\section*{Margin comments on the squared Hamiltonian in the infinite well, with an inverse problem}

\paragraph{At the model.}
An electron moves along $x$, normal to a model semiconductor film of thickness $L$, with constant effective mass $m$. The oxide barriers on both sides are assumed infinitely high, and the potential inside the film has the constant value $V$, counted from a fixed reference level. The Hilbert space is $L^2(0,L)$, with inner product $\langle f,g\rangle=\int_0^L \bar f g\,dx$. Write
\begin{equation}
\tau f=-\frac{\hbar^2}{2m}f'',\qquad
D(H)=\{f\in H^2(0,L): f(0)=f(L)=0\},\qquad Hf=\tau f .
\end{equation}
Here $H^2(0,L)$ is the Sobolev space of functions with two square-integrable weak derivatives. With this domain $H$ is self-adjoint. The energy operator is $K=V+H$, with $D(K)=D(H)$. The electron is assumed to be in the state
\begin{equation}
\psi(x)=\sqrt{\frac{30}{L^5}}\;x(L-x),\qquad \|\psi\|=1 .
\end{equation}

\paragraph{At the problem.}
A calculation for this film reports the mean energy $\bar E=\langle\psi,K\psi\rangle$, the energy spread $s_E=\|(K-\bar E)\psi\|$ and the standard deviation $s_x$ of position. The following values are made for this exercise and rounded to the last digit shown:
\begin{equation}
\bar E=162.3\ \mathrm{meV},\qquad s_E=18.9\ \mathrm{meV},\qquad s_x=1.13\ \mathrm{nm}.
\end{equation}
Rounding permits an error of at most $\delta_E=0.05$ meV in each energy and $\delta_x=0.005$ nm in $s_x$. Find $L$, $m$ and $V$, and the intervals that the rounding leaves for them.

\paragraph{At ``apply $H$ to $\psi$''.}
The polynomial $\psi$ vanishes at both walls, so it lies in $D(H)$. Two derivatives give a constant function,
\begin{equation}
H\psi=\frac{\hbar^2}{m}\sqrt{\frac{30}{L^5}} .
\end{equation}
With the energy scale $\varepsilon=\hbar^2/(mL^2)$, integration gives
\begin{equation}
\langle\psi,H\psi\rangle=5\varepsilon,\qquad \|H\psi\|^2=30\,\varepsilon^2 .
\end{equation}

\paragraph{At ``apply $H$ again''.}
The domain of the square is $D(H^2)=\{f\in D(H): Hf\in D(H)\}$. The constant $H\psi$ is nonzero at the walls, so $H\psi\notin D(H)$ and $H^2\psi$ is undefined. The differential expression $\tau$ can still be applied to the constant, and $\tau(\tau\psi)=0$. This zero is a value of $\tau^2$, not of the operator $H^2$.

\paragraph{At ``move $H$ to the other side''.}
Put $g=H\psi$. Two integrations by parts give
\begin{equation}
\langle\psi,\tau g\rangle-\langle\tau\psi,g\rangle
=-\frac{\hbar^2}{2m}\bigl[\psi g'-\psi' g\bigr]_0^L
=\frac{\hbar^2}{2m}\bigl[\psi' g\bigr]_0^L=-30\,\varepsilon^2 ,
\end{equation}
because $\psi$ vanishes at the walls while $\psi'$ and $g$ do not. The first term on the left is zero and the second is $\|H\psi\|^2$. The boundary term therefore accounts for the whole difference between the formal value $0$ and the value $30\,\varepsilon^2$.

\paragraph{At ``the second moment is $\|H\psi\|^2$''.}
The normalised eigenfunctions are $\varphi_n=\sqrt{2/L}\,\sin(n\pi x/L)$, with $E_n=\tfrac12 n^2\pi^2\varepsilon$ and $n=1,2,\dots$ Let $c_n=\langle\varphi_n,\psi\rangle$. Both $\varphi_n$ and $\psi$ lie in $D(H)$, so symmetry gives
\begin{equation}
\langle\varphi_n,H\psi\rangle=\langle H\varphi_n,\psi\rangle=E_nc_n .
\end{equation}
Parseval's identity then yields
\begin{equation}
\|H\psi\|^2=\sum_n E_n^2|c_n|^2 .
\end{equation}
By the Born rule, $p_n=|c_n|^2$ is the probability of $E_n$ in a measurement of $H$. The right side is thus the second moment of the energy distribution, and its derivation uses $H$ once on $\psi$, never $H^2$.

\paragraph{At ``higher moments''.}
The overlap integral gives $c_n=0$ for even $n$ and
\begin{equation}
c_n=\frac{8\sqrt{15}}{\pi^3n^3},\qquad n\ \text{odd}.
\end{equation}
Hence $p_n$ falls as $n^{-6}$ on the odd levels, and $p_nE_n^2$ falls as $n^{-2}$, which is summable. In the third moment each odd level contributes the same amount,
\begin{equation}
p_nE_n^3=120\;\varepsilon^3 .
\end{equation}
The sum over all odd $n$ is infinite. By the spectral theorem, $\psi$ belongs to $D(H^{3/2})$ if and only if this sum is finite, so $\psi\notin D(H^{3/2})$. The terms $p_nE_n^4$ grow as $n^2$, and the fourth moment is infinite too. This is the spectral form of $\psi\notin D(H^2)$.

\paragraph{At ``the zero of energy is arbitrary''.}
For $K=V+H$ the first two moments are
\begin{equation}
\bar E=V+5\varepsilon,\qquad \|K\psi\|^2=V^2+10V\varepsilon+30\,\varepsilon^2 .
\end{equation}
Subtracting $\bar E^2$ removes $V$:
\begin{equation}
s_E^2=\|K\psi\|^2-\bar E^2=5\,\varepsilon^2 .
\end{equation}
The formal square replaces $30\,\varepsilon^2$ by zero and gives
\begin{equation}
\langle\psi,(V+\tau)^2\psi\rangle-\bar E^2=-25\,\varepsilon^2 .
\end{equation}
A variance cannot be negative, so no choice of $V$, $m$ and $L$ lets the formal expression reproduce the reported spread.

\paragraph{At ``infer the parameters''.}
Both $\bar E-V$ and $s_E$ depend on $m$ and $L$ through $mL^2$ alone. The position spread supplies the missing length. By symmetry the mean position is $L/2$, and
\begin{equation}
s_x^2=\int_0^L\Bigl(x-\frac L2\Bigr)^2\psi^2\,dx=\frac{L^2}{28}.
\end{equation}
The three relations invert to
\begin{equation}
L=2\sqrt7\,s_x,\qquad
m=\frac{\sqrt5\,\hbar^2}{28\,s_E\,s_x^2},\qquad
V=\bar E-\sqrt5\,s_E .
\end{equation}
The middle formula follows from $\varepsilon=s_E/\sqrt5$ and $m=\hbar^2/(\varepsilon L^2)$. The data give $\varepsilon=8.45$ meV and
\begin{equation}
L=5.98\ \mathrm{nm},\qquad
m=0.252\,m_e,\qquad
V=120.0\ \mathrm{meV},
\end{equation}
where $m_e$ is the free-electron mass. Three readings fix three parameters, so none is left over to test the assumed shape of $\psi$.

\paragraph{At ``with rounding errors''.}
The thickness is proportional to $s_x$, and $V$ is linear in the two energies. Their largest errors are therefore
\begin{equation}
|\Delta L|\le 2\sqrt7\,\delta_x=0.026\ \mathrm{nm},\qquad
|\Delta V|\le \delta_E+\sqrt5\,\delta_E=0.16\ \mathrm{meV}.
\end{equation}
The mass decreases when either $s_E$ or $s_x$ increases, so its extremes lie at opposite corners of the data intervals:
\begin{equation}
\frac{\sqrt5\,\hbar^2}{28(s_E+\delta_E)(s_x+\delta_x)^2}\le m\le
\frac{\sqrt5\,\hbar^2}{28(s_E-\delta_E)(s_x-\delta_x)^2}.
\end{equation}
To four figures, these limits are $0.2493\,m_e$ and $0.2551\,m_e$. To first order,
\begin{equation}
\frac{\Delta m}{m}=-\frac{\Delta s_E}{s_E}-2\,\frac{\Delta s_x}{s_x}.
\end{equation}
The largest first-order contributions are 0.26\% from the energy spread and 0.88\% from the position spread. Another digit in $s_x$ would thus narrow the mass interval more than another digit in $s_E$.

The errors of $m$ and $L$ are linked, because both contain $\Delta s_x$. In the product
\begin{equation}
mL^2=\frac{\sqrt5\,\hbar^2}{s_E}
\end{equation}
the position spread cancels. To first order its relative error is at most $\delta_E/s_E$, less than the largest first-order relative error of $m$ alone.

\paragraph{At ``sum over the levels''.}
Suppose that $\bar E$ is computed in full, but the spread is obtained from the first ten odd levels:
\begin{equation}
s_{10}^2=\sum_{\text{first ten odd }n}p_n\,(E_n-5\varepsilon)^2=r^2s_E^2 .
\end{equation}
Every omitted term is positive, so $r<1$. Inserting $s_{10}$ in place of $s_E$ changes the inferred parameters to
\begin{equation}
m_{10}=\frac mr,\qquad V_{10}=V+\sqrt5\,(1-r)\,s_E ,
\end{equation}
while $L$ is unchanged. Here $r=0.937$. The inferred mass is too large by 6.7\%, and with the reported $s_E$ the inferred potential is too high by 2.6 meV. This shift exceeds the rounding bound on $V$. Evaluating $\|(K-\bar E)\psi\|$ by integration over $x$ avoids the truncation.

The plot below shows the shift of the inferred potential when the first $M$ odd levels are kept instead of ten, with $s_E=18.9$ meV held fixed; the curve joins the values at whole $M$. The shift falls slowly and meets the rounding bound on $V$ only at about 160 odd levels.

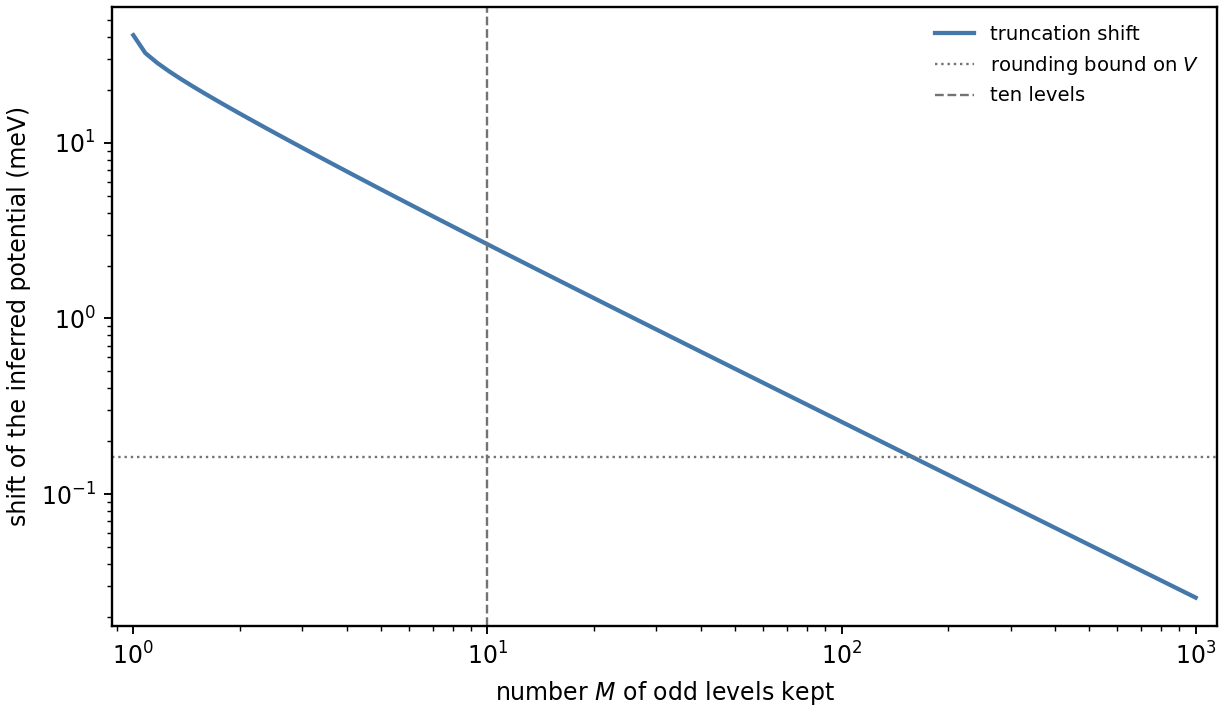

\paragraph{At ``repeat the measurement''.}
Suppose instead that $s_E^2$ is estimated from $N\ge2$ independent ideal energy readings $X_1,\dots,X_N$, each on a fresh copy of $\psi$. Let $\bar X$ be their average. The sample variance satisfies
\begin{equation}
S^2=\frac1{N-1}\sum_{i=1}^N(X_i-\bar X)^2\ \ge\ \frac{(X_1-X_2)^2}{2(N-1)} ,
\end{equation}
since $(X_1-\bar X)^2+(X_2-\bar X)^2\ge\tfrac12(X_1-X_2)^2$. Square this inequality and keep the cases in which $X_2$ is the ground-state energy $V+E_1$, which have probability $p_1>0$. The expectation, written $\mathbb E$, obeys
\begin{equation}
\mathbb E\bigl[(S^2)^2\bigr]\ \ge\ \frac{p_1}{4(N-1)^2}\sum_n p_n(E_n-E_1)^4=\infty ,
\end{equation}
because the terms on the odd levels grow as $n^2$. The expectation of $S^2$ itself is the finite number $5\varepsilon^2$, so $S^2$ has infinite variance for every finite $N\ge2$. A standard error for $S^2$ cannot be carried through to $m$ and $V$ in this sampling scheme. The bounds above rest on the rounding intervals of a calculated spread and need no fourth moment.